\section{Common in-plane lattice parameter of a free coherent multilayer}

A flat coherent multilayer of cubic (001) layers on which no net external force acts takes the common in-plane lattice parameter
\begin{equation}
a_\parallel=\frac{\sum_i M_i h_i a_i}{\sum_i M_i h_i},\qquad
\varepsilon_i=\frac{a_\parallel}{a_i}-1 ,
\label{eq:result}
\end{equation}
where $a_i$ is the relaxed lattice parameter of layer $i$, $h_i$ its relaxed thickness, $\varepsilon_i$ its in-plane strain and
\begin{equation}
M_i=C_{11,i}+C_{12,i}-\frac{2C_{12,i}^2}{C_{11,i}}
\label{eq:modulus}
\end{equation}
its biaxial modulus. Two derivations follow. The first minimises an elastic energy, the second balances forces on a cut.

\subsection{Conventions}

The axes $x$ and $y$ lie in the plane along $[100]$ and $[010]$, and $z$ is the layer normal. Coherence means that every layer contains the same numbers $N_x$ and $N_y$ of unit cells along $x$ and $y$, with $N=N_xN_y$. All layers therefore share the in-plane periods $a_x$ and $a_y$, while the cell height $c_i$ may differ from layer to layer. The strains of layer $i$ are measured from its own relaxed state:
\begin{equation}
e_{x,i}=\frac{a_x}{a_i}-1,\qquad e_{y,i}=\frac{a_y}{a_i}-1,\qquad e_{z,i}=\frac{c_i}{a_i}-1 .
\label{eq:strains}
\end{equation}
A positive strain is an extension. Energy densities refer to the relaxed volume, and stresses are forces per relaxed area, positive in tension. The relaxed area of layer $i$ in the plane is $Na_i^2$, and its relaxed volume is $Na_i^2h_i$. The strain is uniform within each layer, and shear strains in these axes are absent.

The crystals are elastically stable, which for the strains used here means $C_{11}>0$, $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. Equation~\eqref{eq:modulus} can be factorised as
\begin{equation}
M_i=\frac{(C_{11,i}-C_{12,i})(C_{11,i}+2C_{12,i})}{C_{11,i}} ,
\label{eq:factor}
\end{equation}
so that $M_i>0$. The abbreviations
\begin{equation}
k_i=M_ih_i,\qquad K=\sum_i k_i
\label{eq:k}
\end{equation}
are used below.

\subsection{First derivation: minimum of the elastic energy}

\paragraph{Energy density of one layer.}
With the layer index suppressed, the elastic energy per relaxed volume is
\begin{equation}
w=\tfrac12 C_{11}\left(e_x^2+e_y^2+e_z^2\right)+C_{12}\left(e_xe_y+e_ye_z+e_ze_x\right).
\label{eq:w}
\end{equation}
Coherence prescribes $e_x$ and $e_y$ once $a_x$ and $a_y$ are chosen, but it leaves $e_z$ free. The energy is stationary in $e_z$ when
\begin{equation}
\frac{\partial w}{\partial e_z}=C_{11}e_z+C_{12}(e_x+e_y)=0,
\qquad e_z=-\frac{C_{12}}{C_{11}}(e_x+e_y),
\label{eq:ez}
\end{equation}
and this is a minimum because $\partial^2w/\partial e_z^2=C_{11}>0$.

Let $s=(e_x+e_y)/2$ and $d=(e_x-e_y)/2$. Then $e_x^2+e_y^2=2s^2+2d^2$ and $e_xe_y=s^2-d^2$, and Eq.~\eqref{eq:ez} reads $e_z=-2C_{12}s/C_{11}$. The terms of Eq.~\eqref{eq:w} that contain $e_z$ add up to
\begin{equation}
\tfrac12C_{11}e_z^2+2C_{12}s\,e_z=-\frac{2C_{12}^2}{C_{11}}\,s^2 .
\end{equation}
The energy density after this minimisation is therefore
\begin{equation}
w_{\min}=M s^2+(C_{11}-C_{12})\,d^2 .
\label{eq:wmin}
\end{equation}

\paragraph{Energy of the multilayer.}
Let $\bar a=(a_x+a_y)/2$. Equation~\eqref{eq:strains} gives $a_is_i=\bar a-a_i$ and $a_id_i=(a_x-a_y)/2$. Multiplying Eq.~\eqref{eq:wmin} by the relaxed volume $Na_i^2h_i$ and summing over the layers gives
\begin{equation}
U=N\sum_i k_i(\bar a-a_i)^2
+\frac{N}{4}(a_x-a_y)^2\sum_i h_i\,(C_{11,i}-C_{12,i}) .
\label{eq:U}
\end{equation}
The factor $a_i^2$ of the relaxed area has cancelled the $a_i^2$ in the denominators of the squared strains.

The second sum in Eq.~\eqref{eq:U} is positive. At any fixed $\bar a$ the energy is thus lowest for $a_x=a_y$, and the common in-plane cell is square. With $a_x=a_y=a$,
\begin{equation}
U(a)=N\sum_i k_i(a-a_i)^2 .
\label{eq:Ua}
\end{equation}

\paragraph{Minimum.}
The derivative is
\begin{equation}
\frac{dU}{da}=2N\Big(Ka-\sum_i k_ia_i\Big),
\end{equation}
which vanishes at $a=\sum_ik_ia_i/K$. This is $a_\parallel$ of Eq.~\eqref{eq:result}. Since $d^2U/da^2=2NK>0$, it is the unique minimum of the quadratic function $U(a)$.

Completing the square gives the energy that remains:
\begin{equation}
U(a)=NK(a-a_\parallel)^2+U_{\min},\qquad
U_{\min}=N\Big(\sum_i k_ia_i^2-Ka_\parallel^2\Big).
\end{equation}
Writing both terms of $U_{\min}$ as double sums over the layers and exchanging the indices in one half of the sum leads to
\begin{equation}
U_{\min}=\frac{N}{K}\sum_{i<j}k_ik_j(a_i-a_j)^2 .
\label{eq:Umin}
\end{equation}
The remaining energy vanishes when all the $a_i$ are equal, and it is positive otherwise.

\subsection{Second derivation: balance of forces on a cut}

\paragraph{Stress normal to the layers.}
This route uses Hooke's law and static equilibrium, without an energy function. Consider the part of the plate between its free upper face and a plane parallel to the layers. No force acts on the free face. As the stress is uniform in each layer and shear stresses are absent, equilibrium along $z$ requires a vanishing normal stress on the plane. Hence $T_{z,i}=0$ in every layer.

\paragraph{Response of one layer.}
With $T_z=0$, Hooke's law for a cubic crystal with compliances $S_{11}$ and $S_{12}$ is
\begin{equation}
e_x=S_{11}T_x+S_{12}T_y,\qquad e_y=S_{12}T_x+S_{11}T_y .
\end{equation}
The sum and the difference of these equations separate:
\begin{equation}
T_x+T_y=\frac{e_x+e_y}{S_{11}+S_{12}},\qquad
T_x-T_y=\frac{e_x-e_y}{S_{11}-S_{12}} .
\label{eq:sumdiff}
\end{equation}

The two denominators follow from two simple loadings. For $T_x=T_y=T$ the in-plane strains are equal, $e_x=e_y=e$. The stiffness form of Hooke's law then states
\begin{equation}
0=2C_{12}e+C_{11}e_z,\qquad T=(C_{11}+C_{12})e+C_{12}e_z .
\end{equation}
Elimination of $e_z$ gives $T=Me$, so that $S_{11}+S_{12}=1/M$. For $T_x=-T_y=T$ the strains are $e_x=-e_y=e$ and $e_z=0$, which gives $T=(C_{11}-C_{12})e$ and $S_{11}-S_{12}=1/(C_{11}-C_{12})$.

\paragraph{Two cuts.}
Cut the plate by a plane perpendicular to $x$. The part beyond the cut has free outer surfaces, so the total force across the cut must vanish. Layer $i$ crosses the cut with the relaxed width $N_ya_i$ and the relaxed thickness $h_i$. Its contribution to the force is its stress times this relaxed area. The same argument holds for a cut perpendicular to $y$, where the relaxed width is $N_xa_i$. Thus
\begin{equation}
F_x=N_y\sum_i a_ih_iT_{x,i}=0,\qquad
F_y=N_x\sum_i a_ih_iT_{y,i}=0 .
\label{eq:forces}
\end{equation}

Divide the first condition by $N_y$ and the second by $N_x$. With Eqs.~\eqref{eq:strains} and \eqref{eq:sumdiff}, their difference becomes
\begin{equation}
(a_x-a_y)\sum_i h_i\,(C_{11,i}-C_{12,i})=0 .
\end{equation}
The sum is positive, hence $a_x=a_y=a_\parallel$. Each layer then carries the equal biaxial stress $T_i=M_i\varepsilon_i$, and either condition in Eq.~\eqref{eq:forces} reduces to
\begin{equation}
\sum_i a_i h_i M_i\left(\frac{a_\parallel}{a_i}-1\right)
=\sum_i M_ih_i\,(a_\parallel-a_i)=0 .
\label{eq:balance}
\end{equation}
Solving for $a_\parallel$ gives Eq.~\eqref{eq:result} again.

\subsection{A silicon--germanium layer between two silicon layers}

\paragraph{Model.}
A Si$_{0.5}$Ge$_{0.5}$ layer (index A) lies between two Si layers (index S) of equal thickness. The oxide below the lower Si layer has been removed, so the stack is free. The relaxed thicknesses are $h_{\mathrm S}=$ 6 nm for each Si layer and $h_{\mathrm A}=$ 10 nm for the alloy. The elastic constants of Si are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018, temperature not stated). The other parameters are assumed: lattice parameters $a_{\mathrm S}=$ 5.43 \AA{} and $a_{\mathrm A}=$ 5.54 \AA{}, and alloy constants $C_{11}=$ 145 GPa and $C_{12}=$ 55 GPa. The numbers derived from them are results of this model.

Equation~\eqref{eq:modulus} gives $M_{\mathrm S}=$ 180 GPa and $M_{\mathrm A}=$ 158 GPa.

\paragraph{Lattice parameter and strains.}
Both Si layers enter the sums, so Eq.~\eqref{eq:result} becomes
\begin{equation}
a_\parallel=a_{\mathrm S}+f\,(a_{\mathrm A}-a_{\mathrm S}),\qquad
f=\frac{M_{\mathrm A}h_{\mathrm A}}{2M_{\mathrm S}h_{\mathrm S}+M_{\mathrm A}h_{\mathrm A}} .
\label{eq:f}
\end{equation}
The model has $f=$ 0.423 and $a_\parallel=$ 5.4765 \AA{}. The Si layers are stretched by 0.856 \%, and the alloy is compressed by 1.15 \%. The corresponding stresses are a tension of 1.54 GPa in Si and a compression of 1.81 GPa in the alloy.

The two Si layers carry equal forces at equal distances from the midplane, and the force in the alloy is centred on the midplane. The total bending moment is therefore zero, and the flat state needs no external couple.

\paragraph{Change on release.}
Let the whole stack have the in-plane lattice parameter $a_{\mathrm S}$ before the oxide is removed. The Si layers are then unstrained, and the alloy is compressed by 1.99 \%. With Eqs.~\eqref{eq:Ua} and \eqref{eq:Umin}, the elastic energies before and after release are
\begin{equation}
U_0=NM_{\mathrm A}h_{\mathrm A}(a_{\mathrm A}-a_{\mathrm S})^2,\qquad
U_{\min}=(1-f)\,U_0 .
\end{equation}
The same fraction $f$ thus measures the shift of the lattice parameter towards $a_{\mathrm A}$ and the share of the elastic energy that is released. Per relaxed Si area $Na_{\mathrm S}^2$, the energy falls from 0.650 J/m$^2$ to 0.375 J/m$^2$.

Setting $f=1/2$ in Eq.~\eqref{eq:f} gives the alloy thickness at which $a_\parallel$ lies midway between the two relaxed values:
\begin{equation}
h_{\mathrm A}=\frac{2M_{\mathrm S}}{M_{\mathrm A}}\,h_{\mathrm S} .
\end{equation}
For the Si thickness of the model this is 13.7 nm.

The common in-plane lattice parameter $a_\parallel$ is plotted against the relaxed alloy thickness $h_{\mathrm A}$, with each Si layer held at $h_{\mathrm S}=$ 6 nm and the relaxed lattice parameters and elastic constants kept at their model values. It rises from $a_{\mathrm S}$, steeply at first, and passes the midpoint at the marked thickness. Beyond it the curve flattens, and $a_\parallel$ approaches $a_{\mathrm A}$ only slowly.

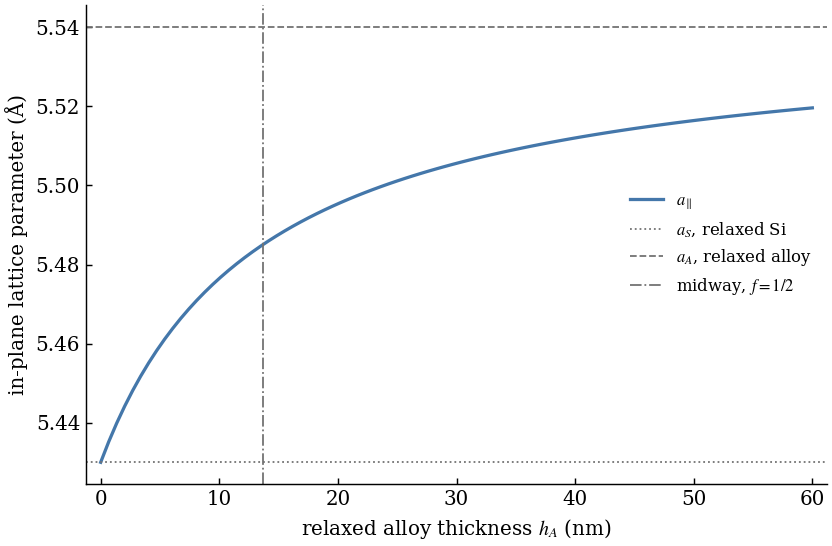

\paragraph{Thickness in the strained state.}
The strained thickness $t_i$ follows from Eq.~\eqref{eq:ez} with $e_x=e_y=\varepsilon_i$:
\begin{equation}
t_i=h_i\left(1-\frac{2C_{12,i}}{C_{11,i}}\,\varepsilon_i\right).
\end{equation}
After release it is 5.960 nm for each Si layer and 10.09 nm for the alloy. When strained thicknesses are the data, this relation converts them to the $h_i$ of Eq.~\eqref{eq:result}.

\subsection{What each route assumes}

\paragraph{Premises of both routes.}
The layers are coherent, with equal numbers of cells in the plane. The plate is flat, either because its layer sequence is mirror symmetric or because external couples without net force hold it flat. Each layer is a stable cubic crystal with its cube axes along $x$, $y$ and $z$, and it responds linearly in the strains of Eq.~\eqref{eq:strains}. Surface and interface stresses are left out.

The uniform state has $T_i\neq0$ in each strained layer, whereas a free side face requires zero traction at every point. The result therefore describes the interior of the plate, away from the side faces.

\paragraph{Energy route.}
The first derivation assumes that an elastic energy density exists and that the plate settles at its minimum. It compares states that are uniform over the whole plate, and so it leaves out the energy of the edge zones. In return it yields the remaining energy and shows that the equilibrium is stable against changes of $a_x$ and $a_y$.

\paragraph{Force route.}
The second derivation assumes Hooke's law, free surfaces and static equilibrium. It needs uniform layer strains at the two cuts, and it makes no statement about the energy of the edge zones. It yields the layer stresses directly, but the balance alone does not decide whether the equilibrium is stable.

\paragraph{Connection.}
The plate has the length $L_x=N_xa_x$, so the force across the first cut is $F_x=\partial U/\partial L_x=N_x^{-1}\,\partial U/\partial a_x$. For $a_x=a_y=a$, Eq.~\eqref{eq:U} gives
\begin{equation}
F_x=N_y\sum_i k_i(a-a_i),
\end{equation}
which is the force balanced in Eq.~\eqref{eq:balance}. The two routes agree for any size of the misfit because both refer energy and stress to the relaxed dimensions of each layer.

\paragraph{Role of the reference area.}
If the relaxed areas $Na_i^2$ are replaced by one area $A_0$ for all layers, the energy becomes $A_0\sum_ik_i(a/a_i-1)^2$, with its minimum at
\begin{equation}
a'=\frac{\sum_i k_i/a_i}{\sum_i k_i/a_i^2} .
\end{equation}
Put $a_i=a_\parallel(1+\delta_i)$, where $\sum_ik_i\delta_i=0$ by Eq.~\eqref{eq:result}. Expansion in the $\delta_i$ gives
\begin{equation}
\frac{a'}{a_\parallel}-1=-\frac{2}{K}\sum_i k_i\delta_i^2+O(\delta^3) .
\end{equation}
The two expressions agree to first order in the misfit and differ in second order. In the model stack $a'$ lies below $a_\parallel$ by 0.0011 \AA{}. Equation~\eqref{eq:result} belongs to the convention in which each layer keeps its own relaxed area.